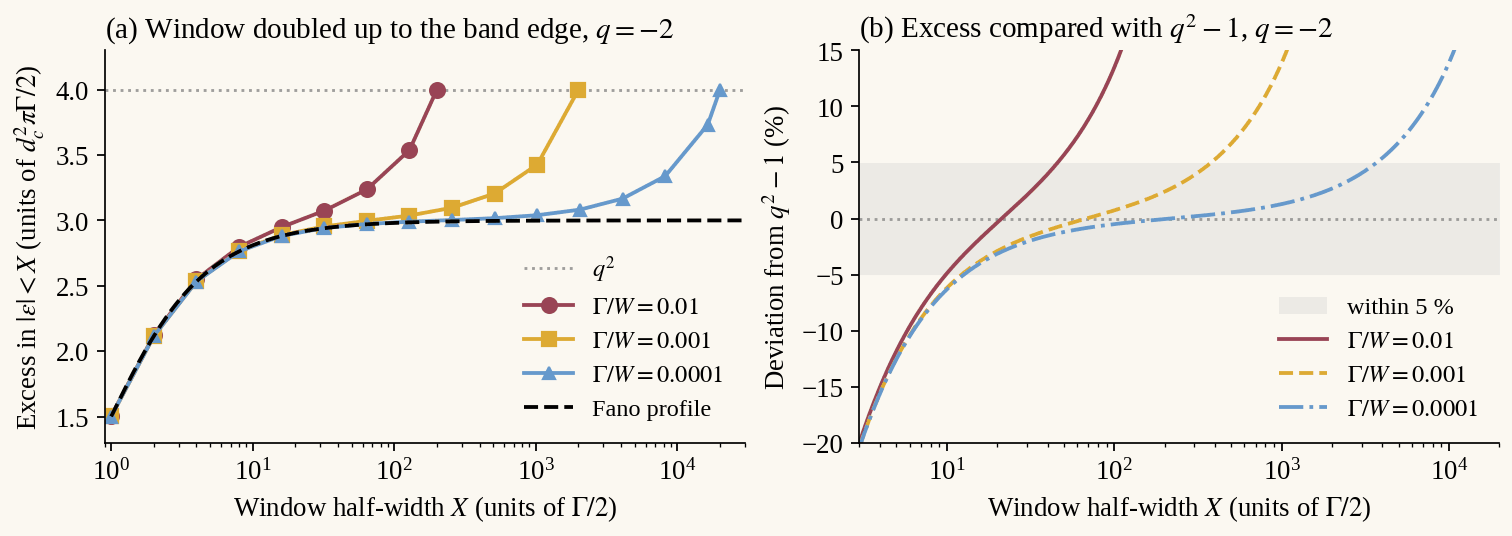

The model is a discrete state at the centre of a flat continuum band of half-width $W$. It has resonance width $\Gamma$ and Fano parameter $q=-2$. To find where $q^2-1$ suffices for the excess dipole strength in a symmetric window, read panel (b) in three steps.

**1. Entry into the grey band.** The yellow and blue curves enter almost together, near $X=12$. This limit is set by the Lorentzian wings still outside the window, so a wider continuum doesn't move it.

**2. Exit.** Read $X$ where the yellow curve leaves through the top and multiply by its $\Gamma/W$. Repeat for blue. Both products are about 0.4, which puts the exit at an energy half-width of $0.4\,W/2=W/5$. Beyond it, strength that the coupling has spread over the band counts too much; panel (a) shows the total climbing to $q^2$.

**3. Zero crossing.** Here missing wings and spread-out strength cancel. The first falls as $1/X$ and the second grows as $X\Gamma/W$, so the crossing scales as $\sqrt{W/\Gamma}$. Judge robustness by the slope there: dark red cuts through steeply, blue nearly lies flat.

For $\Gamma/W\le10^{-3}$, $q^2-1$ therefore holds within 5% for energy half-widths from about $6\Gamma$ to $W/5$. Other $q$ need their own percentage limits.